\paragraph{The statement and its premises.}
A film covers a surface that is divided into finitely many patches. Patch $i$ carries the thickness $h_i$ and loses film at the rate $R_i$, a thickness per time. The premises are
\begin{equation}
h_0(1-\delta)\le h_i\le h_0(1+\delta),\qquad
R_0(1-\varepsilon)\le R_i\le R_0(1+\varepsilon),
\label{eq:bands}
\end{equation}
with $h_0,R_0>0$ and $0\le\delta,\varepsilon<1$. Removal starts on all patches at $t=0$, each $R_i$ is constant until its patch is clear, and no film is redeposited. With $t_{\mathrm{first}}$ and $t_{\mathrm{last}}$ the smallest and largest clearing times, the claim is
\begin{equation}
\frac{t_{\mathrm{last}}}{t_{\mathrm{first}}}\le\rho,\qquad
\rho=\frac{(1+\delta)(1+\varepsilon)}{(1-\delta)(1-\varepsilon)} .
\label{eq:claim}
\end{equation}

\paragraph{On ``within plus or minus''.}
The spreads are half-ranges about the middle of each band, not standard deviations and not full ranges. If $h_{\min}$ and $h_{\max}$ are the ends of the thickness band, then
\begin{equation}
h_0=\frac{h_{\max}+h_{\min}}{2},\qquad
\delta=\frac{h_{\max}-h_{\min}}{h_{\max}+h_{\min}},\qquad
\frac{1+\delta}{1-\delta}=\frac{h_{\max}}{h_{\min}} .
\label{eq:half}
\end{equation}
The last equality follows because $h_0(1+\delta)=h_{\max}$ and $h_0(1-\delta)=h_{\min}$. The same holds for the rate, so $\rho=(h_{\max}/h_{\min})(R_{\max}/R_{\min})$.

\paragraph{On the missing step to ``at most''.}
At constant rate the remaining thickness is $h_i-R_it$, which reaches zero at
\begin{equation}
t_i=\frac{h_i}{R_i}.
\label{eq:ti}
\end{equation}
All quantities are positive. A quotient of positive numbers grows with its numerator and falls with its denominator, so the upper limit of $t_i$ takes the largest thickness and the smallest rate, and the lower limit takes the opposite ends:
\begin{equation}
\frac{h_0}{R_0}\,\frac{1-\delta}{1+\varepsilon}\;\le\; t_i\;\le\;
\frac{h_0}{R_0}\,\frac{1+\delta}{1-\varepsilon}.
\label{eq:tband}
\end{equation}
The right side bounds $t_{\mathrm{last}}$ from above, and the left side bounds $t_{\mathrm{first}}$ from below. Dividing the first bound by the second cancels $h_0/R_0$ and gives \eqref{eq:claim}.

\paragraph{On ``independently''.}
The derivation of the bound used the two bands and no relation between $h_i$ and $R_i$. Independence here means that every pair of values from the two bands may occur on a patch; it is no statement about probabilities. Its role is to make the bound attainable. Take one patch with $h_0(1+\delta)$ and $R_0(1-\varepsilon)$, and another with $h_0(1-\delta)$ and $R_0(1+\varepsilon)$. Their clearing times are the two ends of \eqref{eq:tband}, so their ratio equals $\rho$, and no smaller number bounds all permitted cases.

Now let thickness and rate both follow one profile $\xi$ that reaches $-1$ and $1$ and stays between them:
\begin{equation}
t(\xi)=\frac{h_0}{R_0}\,\frac{1+\delta\xi}{1+\varepsilon\xi},\qquad
\frac{dt}{d\xi}=\frac{h_0}{R_0}\,\frac{\delta-\varepsilon}{(1+\varepsilon\xi)^2}.
\label{eq:locked}
\end{equation}
The derivative keeps one sign, so the extremes lie at $\xi=\pm1$. For $\delta\ge\varepsilon$ the last-to-first ratio is
\begin{equation}
\rho_{\mathrm{lock}}=\frac{t(1)}{t(-1)}=\frac{(1+\delta)(1-\varepsilon)}{(1-\delta)(1+\varepsilon)},
\label{eq:rholock}
\end{equation}
and for $\delta<\varepsilon$ it is the reciprocal of this expression. Thick film on fast patches thus makes the two spreads work against each other.

\paragraph{On ``constant in time''.}
The bound survives a weaker premise: each $R_i(t)$ may vary, provided that it stays inside the band \eqref{eq:bands} until its patch is clear. The clearing time then satisfies
\begin{equation}
h_i=\int_0^{t_i}R_i(t)\,dt,\qquad
R_0(1-\varepsilon)\,t_i\le h_i\le R_0(1+\varepsilon)\,t_i .
\label{eq:varying}
\end{equation}
Solving the two inequalities for $t_i$ and inserting the thickness band returns \eqref{eq:tband}.

A common drift that leaves the band is another matter. Let the rate be $R_i\,g(t)$ with constant $R_i$ inside the band and $g(t)>0$ for $t>0$. Then $G(t_i)=h_i/R_i$ with $G(t)=\int_0^t g\,dt'$, and $\rho$ bounds the ratio of the $G$ values, but not in general that of the times. For $g(t)=\tfrac12(\tau/t)^{1/2}$, with a constant time $\tau>0$, one finds $G(t)=(\tau t)^{1/2}$. The ratio of times is then the square of the ratio of $G$ values and can reach $\rho^2$.

\paragraph{On ``about $1+2(\delta+\varepsilon)$''.}
Expanding the products gives $(1+\delta)(1+\varepsilon)-(1-\delta)(1-\varepsilon)=2(\delta+\varepsilon)$. Hence
\begin{equation}
\rho-1=\frac{2(\delta+\varepsilon)}{(1-\delta)(1-\varepsilon)} .
\label{eq:excess}
\end{equation}
When both spreads tend to zero, the denominator tends to 1, which leaves the linear form. Subtracting that form from \eqref{eq:excess} gives
\begin{equation}
\rho-\bigl[1+2(\delta+\varepsilon)\bigr]
=\frac{2(\delta+\varepsilon)(\delta+\varepsilon-\delta\varepsilon)}{(1-\delta)(1-\varepsilon)} .
\label{eq:gap}
\end{equation}
Since $\delta+\varepsilon-\delta\varepsilon=\delta+\varepsilon(1-\delta)\ge0$, the linear form never exceeds $\rho$, and it lies below $\rho$ as soon as one spread is nonzero. It approximates the bound but is not itself a bound. To leading order the shortfall is $2(\delta+\varepsilon)^2$.

\paragraph{On the reference time of the over-clean.}
A clean that clears every patch must last at least until $t_{\mathrm{last}}$. The first patch to clear is then exposed bare for at least $t_{\mathrm{last}}-t_{\mathrm{first}}$. Relative to its own clearing time, this interval is at most $\rho-1$. Relative to the nominal time $h_0/R_0$, the difference of the two ends of \eqref{eq:tband} gives
\begin{equation}
\frac{t_{\mathrm{last}}-t_{\mathrm{first}}}{h_0/R_0}\le
\frac{1+\delta}{1-\varepsilon}-\frac{1-\delta}{1+\varepsilon}
=\frac{2(\delta+\varepsilon)}{1-\varepsilon^2}.
\label{eq:nominal}
\end{equation}
The two percentages have different denominators, so an over-clean figure needs its reference time stated.

\paragraph{Illustration: silicon nitride on a pedestal with a cool edge.}
Consider a model SiN film with mid-band thickness $h_0=1000$ nm and $\delta=0.08$. The pedestal is at $T_c=680$ K in the centre and $T_e=640$ K at the edge, with all other temperatures in between. The removal rate is assumed to follow $R(T)=A\exp(-E_a/k_BT)$ with the same $A$ everywhere, an assumed activation energy $E_a=0.1$ eV and an assumed centre rate $R_c=10$ nm/s. Because $E_a>0$, the rate rises with temperature, so the centre and edge rates are the ends of the rate band. Their ratio is
\begin{equation}
\frac{R_c}{R_e}=e^{u},\qquad
u=\frac{E_a}{k_B}\left(\frac1{T_e}-\frac1{T_c}\right)=0.1067.
\label{eq:u}
\end{equation}
The edge rate is therefore $R_e=8.99$ nm/s. The half-range rule \eqref{eq:half}, applied to the rate, gives
\begin{equation}
\varepsilon=\frac{R_c-R_e}{R_c+R_e}=\frac{e^u-1}{e^u+1}=\tanh\frac u2=0.0533.
\label{eq:eps}
\end{equation}
The thickness map is not specified. The worst case puts the thinnest film at the hot centre and the thickest at the cool edge:
\begin{equation}
t_{\mathrm{first}}=\frac{h_0(1-\delta)}{R_c}=92.0\ \mathrm{s},\qquad
t_{\mathrm{last}}=\frac{h_0(1+\delta)}{R_e}=120.2\ \mathrm{s}.
\label{eq:times}
\end{equation}
The worst-case ratio is
\begin{equation}
\rho=\frac{1+\delta}{1-\delta}\,e^{u}=1.306.
\label{eq:final}
\end{equation}
The bare centre patch is exposed for 28.2 s before the edge clears, which is 30.6 percent of its own clearing time.

The linear form gives 1.267 instead. A clean stopped at that multiple of $t_{\mathrm{first}}$ would leave $R_e\,(t_{\mathrm{last}}-[1+2(\delta+\varepsilon)]\,t_{\mathrm{first}})=32.7$ nm of nitride on the thick edge patch. If the film were instead thickest at the hot centre and thinnest at the cool edge, with thickness and rate following one profile as in \eqref{eq:locked}, then $\delta>\varepsilon$ would give $\rho_{\mathrm{lock}}=1.055$. These values belong to the model with its assumed rate law and parameters.

The last-to-first ratio of clearing times is plotted against the edge temperature $T_e$, with $\delta=0.08$, $T_c=680$ K and $E_a=0.1$ eV held fixed. As the edge cools, the bound $\rho$ rises and the linear form falls further below it. If thickness and rate follow one profile, the ratio first drops to 1, at $T_e=622$ K where $\varepsilon=\delta$, and grows again for a cooler edge.

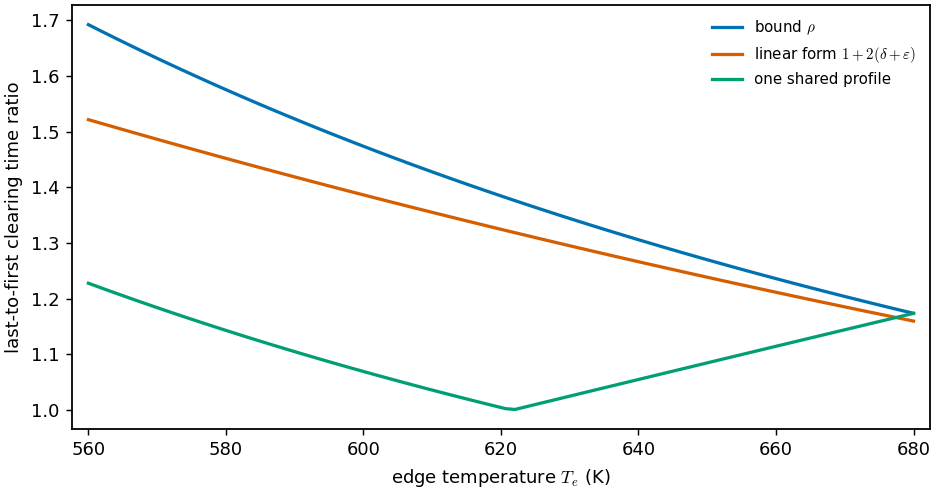

